Dear colleague,

While your printed Ag film is held in plane by rigid Si and its top face is free, it densifies at the fraction
\begin{equation}
R=\frac{1+\nu}{3(1-\nu)}
\end{equation}
of the rate of a free body of the same porous silver at the same density and in the same microstructural state. Here $\nu$ is the viscous Poisson ratio. Below I derive this fraction, then let the temperature ramp, let the film slip on a pad of finite size, and follow the density in time. The material, the ramp and the pad each bring one dimensionless parameter, whose limits and crossovers I give.

\section*{Premises and conventions}

The film is an isotropic, linear viscous, sintering body. Elastic strain and gravity are left out. Extension and tension are positive. The relative density $\rho$ is the solid volume fraction, and $D=\dot\rho/\rho$ is the densification rate. The strain rates $\dot e_i$ exclude thermal expansion, so conservation of solid gives $D=-(\dot e_x+\dot e_y+\dot e_z)$. A free body shrinks at the linear rate $s>0$ along each axis, hence $D_{\rm free}=3s$. Under stress,
\begin{equation}
\dot e_i=-s+\frac{\sigma_i-\nu(\sigma_j+\sigma_k)}{E},
\end{equation}
with $E$ the uniaxial viscosity. The bulk and shear viscosities are $K=E/[3(1-2\nu)]$ and $G=E/[2(1+\nu)]$. Both are taken positive, which confines $\nu$ to $-1<\nu<1/2$. The sintering stress $\Sigma=3Ks$ is the hydrostatic tension that would stop free shrinkage.

\section*{Which groups can matter}

Let the film have thickness $h$ and cover a disc of radius $a$. Let the interface resist slip with a traction $\beta$ times the slip velocity, and let a temperature ramp impose a mismatch rate $\delta$, defined below. The eight quantities $D,\Sigma,K,G,h,a,\beta,\delta$ carry three independent dimensions: stress, time and length. Five groups follow, for example
\begin{equation}
\frac{DK}{\Sigma},\quad g=\frac{G}{K},\quad \frac{a}{h},\quad \frac{\beta h}{G},\quad \theta=\frac{\delta}{s}=\frac{3K\delta}{\Sigma}.
\end{equation}
In the thin-film force balance below, $h$ and $\beta$ enter through $\beta/h$ alone. The third and fourth groups then merge into $a^2\beta/(hG)$, and $D/(3s)$ depends on three parameters: one for the material, one for the pad and one for the ramp.

\section*{One relation for all cases}

The top face is free, so $\sigma_z=0$. Write $\dot e_p=(\dot e_x+\dot e_y)/2$ for the mean in-plane rate. Adding the two in-plane equations gives
\begin{equation}
\frac{\sigma_x+\sigma_y}{E}=\frac{2(\dot e_p+s)}{1-\nu},
\qquad
\dot e_z=-s-\frac{2\nu(\dot e_p+s)}{1-\nu}.
\end{equation}
With $f=-\dot e_p/s$, the share of the free in-plane shrinkage that takes place, the sum of the three rates becomes
\begin{equation}
\frac{D}{3s}=R+(1-R)f,\qquad 1-R=\frac{2(1-2\nu)}{3(1-\nu)}.
\end{equation}
A free film has $f=1$ and recovers $D=3s$. A film held at constant temperature has $f=0$, and then
\begin{equation}
\dot e_z=-\frac{1+\nu}{1-\nu}\,s,\qquad \frac{D}{3s}=R .
\end{equation}
The two ratios differ by the factor 3 because the free body shrinks along three axes and the film along one. For $0<\nu<1/2$ the held film therefore thins faster than a free body, yet densifies more slowly. If you measure the ratio $w=|\dot e_z|/s$ at equal density and state, you obtain $\nu=(w-1)/(w+1)$.

When the in-plane stress is equibiaxial, its value is
\begin{equation}
\sigma=\frac{1-2\nu}{1-\nu}(1-f)\Sigma=\frac32(1-R)(1-f)\Sigma .
\end{equation}
For $f=0$ the mean stress $2\sigma/3$ equals $(1-R)\Sigma$. The substrate thus cancels the fraction $1-R$ of the sintering stress, and the remaining fraction $R$ drives densification.

\section*{The material parameter}

In terms of $g=G/K$ the slowdown reads
\begin{equation}
R=\frac{1}{1+4g/3}.
\end{equation}
Its two regimes, with leading corrections, are
\begin{equation}
R=1-\frac{4g}{3}+O(g^2)\quad(g\ll1),\qquad
R=\frac{3}{4g}-\frac{9}{16g^2}+O(g^{-3})\quad(g\gg1).
\end{equation}
For small $g$ the film changes shape easily: it can convert its lost lateral shrinkage into thinning. For large $g$ shape change is the bottleneck, and $D=3sR$ tends to $3\Sigma/(4G)$, which no longer contains $K$. The leading terms 1 and $3/(4g)$ meet at $g=3/4$, where $R=1/2$ and $\nu=1/5$.

The same limits in $\nu$ are
\begin{equation}
R\simeq1-\frac83\left(\frac12-\nu\right),\qquad
R\simeq\frac13+\frac{2\nu}{3},\qquad
R\simeq\frac{1+\nu}{6},
\end{equation}
near $\nu=1/2$, $0$ and $-1$ respectively. At $\nu=0$ the thickness rate equals the free linear rate, and the factor $1/3$ counts the one active axis.

\section*{The ramp parameter}

Let the temperature change at the rate $\dot T$. Silver is cubic, so its thermal expansion is isotropic. In a uniformly heated porous body with stress-free pores, a uniform dilation of the skeleton satisfies equilibrium without stress, so the porous film has the expansion coefficient of solid Ag. A bonded film follows the Si, whence
\begin{equation}
\dot e_p=-\delta,\qquad \delta=(\alpha_{\rm Ag}-\alpha_{\rm Si})\dot T,\qquad f=\theta .
\end{equation}
The slowdown becomes
\begin{equation}
\frac{D}{3s}=R+(1-R)\theta .
\end{equation}
For $|\theta|\ll R/(1-R)$ the isothermal value $R$ dominates, with the correction $(1-R)\theta$. For $|\theta|\gg R/(1-R)$ the mismatch dominates, $D\simeq3(1-R)\delta$, with the correction $3Rs$. Three crossovers follow:
\begin{itemize}
\item at $\theta=1$ the in-plane stress vanishes and the film densifies at the free rate;
\item at $\theta=R/(1-R)$ heating contributes as much as sintering under constraint;
\item at $\theta=-R/(1-R)$, on cooling, densification stops.
\end{itemize}

\section*{The pad parameter}

Let $v(r)$ be the radial velocity of the film relative to the Si. The rates are $\dot e_r=v'-\delta$ and $\dot e_\phi=v/r-\delta$. At an instant of uniform density, force balance on a thin ring gives
\begin{equation}
h\left(\sigma_r'+\frac{\sigma_r-\sigma_\phi}{r}\right)=\beta v .
\end{equation}
Inserting the plane-stress form of the viscous law yields
\begin{equation}
v''+\frac{v'}{r}-\frac{v}{r^2}=\frac{v}{\lambda^2},\qquad
\lambda^2=\frac{Eh}{(1-\nu^2)\beta}=\frac{2hb}{1-\nu},\qquad b=\frac{G}{\beta}.
\end{equation}
The premise is $h\ll b$. The wall traction $\beta v$ produces a shear rate of at most $v/b$ in the film, so the velocity varies through the thickness by at most the fraction $h/b$.

The solution regular at the centre is proportional to the modified Bessel function $I_1(r/\lambda)$. The stress-free rim requires $v'(a)+\nu v(a)/a=-(1+\nu)(s-\delta)$. With $x=a/\lambda$ this fixes
\begin{equation}
\frac{v(a)}{a}=-m\,(s-\delta),\qquad
m=\frac{(1+\nu)I_1(x)}{xI_0(x)-(1-\nu)I_1(x)} .
\end{equation}
The area average of $(v'+v/r)/2$ is $v(a)/a$, so the average of $f$ is $\theta+m(1-\theta)$. The area-averaged densification rate is
\begin{equation}
\frac{\langle D\rangle}{3s}=1-(1-R)(1-m)(1-\theta).
\end{equation}
The shortfall from free densification is a product of three factors: one for the material, one for the pad and one for the ramp. If any factor vanishes, the average rate is the free one.

For small and large pads the expansions of $I_0$ and $I_1$ give
\begin{equation}
m=1-\frac{x^2}{4(1+\nu)}+O(x^4),\qquad
m=\frac{1+\nu}{x}\left[1+\frac{1/2-\nu}{x}+O(x^{-2})\right].
\end{equation}
A small pad slides almost freely. A large pad is held except near its rim, whose share of the average falls as $\lambda/a$. I place the crossover at $m=1/2$, that is, at the root of $xI_0(x)/I_1(x)=3+\nu$.

\section*{The density as a parameter}

To follow the film in time I assume Skorohod's laws for the porous body,
\begin{equation}
G=\eta\rho^2,\qquad K=\frac{4\eta\rho^3}{3(1-\rho)},\qquad \Sigma=\Sigma_0\rho^2,
\end{equation}
with constant $\eta$ and $\Sigma_0$. Then $g=3(1-\rho)/(4\rho)$, and the slowdown reduces to
\begin{equation}
R=\rho,\qquad \nu=\frac{3\rho-1}{3\rho+1}.
\end{equation}
The crossover $g=3/4$ lies at $\rho=1/2$. As $\rho\to1$ the constraint ceases to slow the film, while for $\rho\ll1$ it suppresses densification in proportion to $\rho$.

With $k=3\Sigma_0/(4\eta)$ the free rate is $3s=k(1-\rho)/\rho$. At constant temperature the free body and the bonded film obey
\begin{equation}
\dot\rho_{\rm free}=k(1-\rho),\qquad \dot\rho_{\rm film}=k\rho(1-\rho).
\end{equation}
Integration from $\rho_0$ to $\rho_1$ gives
\begin{equation}
t_{\rm free}=\frac1k\ln\frac{1-\rho_0}{1-\rho_1},\qquad
t_{\rm film}=t_{\rm free}+\frac1k\ln\frac{\rho_1}{\rho_0}.
\end{equation}
The delay caused by the substrate is bounded by $\ln(1/\rho_0)/k$, although both times diverge as $\rho_1\to1$. It reaches half its bound at $\rho_1=\sqrt{\rho_0}$.

For a small density gain $\Delta=\rho_1-\rho_0$, expansion of both logarithms gives
\begin{equation}
\frac{t_{\rm film}}{t_{\rm free}}=\frac1{\rho_0}-\frac{\Delta}{2\rho_0^2}+O(\Delta^2).
\end{equation}
The first term is $1/R$ at the start. Near full density the ratio instead approaches 1, with the correction $\ln(1/\rho_0)/\ln[(1-\rho_0)/(1-\rho_1)]$. A ratio of times to a fixed density is therefore not $1/R$ at the final density.

The area of the bonded film is fixed, so $h\rho$ is constant at constant temperature. From an initial thickness $h_0$ the solution of the film equation is
\begin{equation}
h(t)=h_0\left[\rho_0+(1-\rho_0)e^{-kt}\right].
\end{equation}
In this model a plot of $\ln(h-\rho_0h_0)$ against time is straight with slope $-k$. For a free body, $\ln(1-\rho)$ has the same slope. The two records together test the assumed laws without a separate measurement of $\eta$ or $\Sigma_0$.

The in-plane tension at constant temperature is $\sigma=\frac32\Sigma_0\rho^2(1-\rho)$. Its derivative is proportional to $\rho(2-3\rho)$, so it peaks at $\rho=2/3$ with the value $2\Sigma_0/9$.

On a ramp, with $\eta$ and $\Sigma_0$ held fixed, the bonded film obeys
\begin{equation}
\dot\rho=\rho(1-\rho)(k+3\delta).
\end{equation}
Cooling at the rate $k/[3(\alpha_{\rm Ag}-\alpha_{\rm Si})]$ thus stops densification at every density below 1. On heating, the stress changes from tension to compression at $\rho_*=k/(k+3\delta)$.

\section*{Numbers for your film}

Take a film of thickness 50 $\mu$m on a disc of radius 2.5 mm, sintered from $\rho_0=$ 0.6 to $\rho_1=$ 0.9, and a heating rate of 0.1 K/s. I assume $\Sigma_0=$ 2 MPa, $\eta=$ 1 GPa\,s and an initial slip length $b=$ 0.5 mm. These three values define a model film. The linear expansion coefficients are 18.9 ppm/K for Ag and 2.6 ppm/K for Si (compiled values at 293 K, Kaye and Laby Online, NPL), and I assume that they hold throughout the ramp.

The rate constant gives $1/k=$ 667 s. For the bonded film the two ends of the densification compare as follows, with the stress taken at constant temperature.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & start & end\\
\hline
$\rho$ & 0.6 & 0.9\\
$\nu$ & 0.286 & 0.459\\
$R$ & 0.600 & 0.900\\
$1/s$ (ks) & 3 & 18\\
$\sigma$ (MPa) & 0.432 & 0.243\\
$100\,\theta$ on the ramp & 0.489 & 2.93\\
\hline
\end{tabular}
\end{center}

At constant temperature a free body needs 924 s and the bonded film 1190 s. The delay is 270 s, against a bound of 341 s for full densification from the same start. The ratio of times is 1.29, while the ratio of initial rates would suggest 1.67. Half the bound is reached at $\rho_1=$ 0.775. The bonded film ends at 33.3 $\mu$m; a free body of the same initial thickness would end at 43.7 $\mu$m. The tension passes through its peak of 0.444 MPa on the way, because $\rho=2/3$ lies between your two densities.

Your ramp is slow on the scale of this model: its $\theta$ stays below one twentieth at both ends of the table. At the start the stress would vanish at a heating rate of 20.4 K/s. Cooling at 30.7 K/s would stop densification. On the stated ramp the tension lasts until $\rho_*=$ 0.9968, beyond your final density.

For slip at the start, $h/b=$ 0.100 and $\lambda=$ 265 $\mu$m, so $x=$ 9.45. The crossover $m=1/2$ lies at $x=$ 2.52, or a disc radius of 667 $\mu$m. Your disc is larger and has $m=$ 0.139. On the ramp its average rate is 0.657 of the free rate, compared with 0.600 for a bonded film at constant temperature. Of the difference, slip at constant temperature supplies 0.0554 and the ramp 0.0017. In this model, pad size thus changes the initial slowdown more than your heating rate does.

How small must a disc be for slip to relieve the constraint? The plot shows the initial average rate, relative to that of a free body, against the disc radius at constant temperature, with $\rho_0=$ 0.6, a thickness of 50 $\mu$m and $b=$ 0.5 mm held fixed. The rate falls from near the free value 1 for small discs towards the bonded value $R$ for large ones; it is halfway between them at the crossover, and your disc lies on the bonded side.

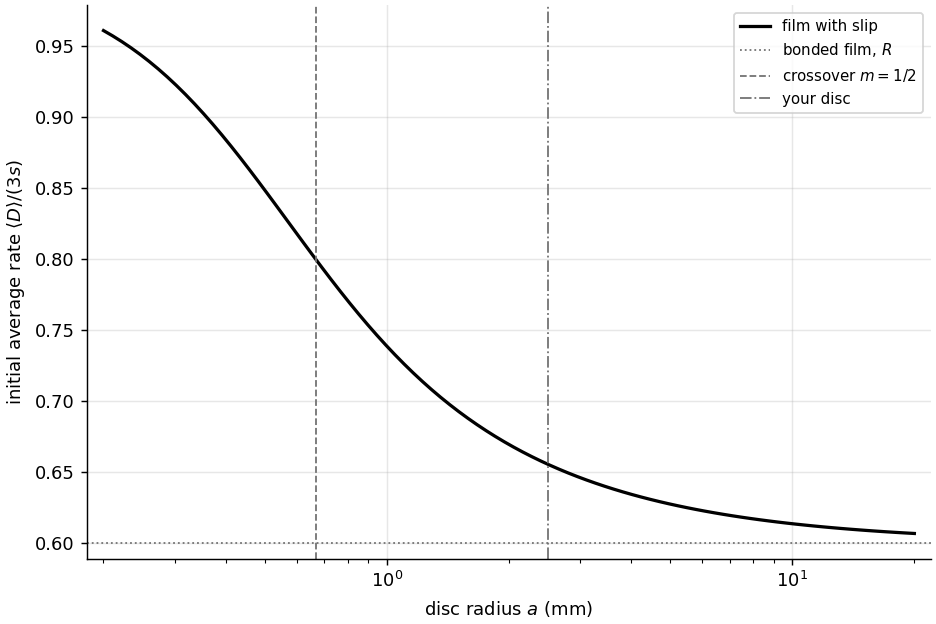

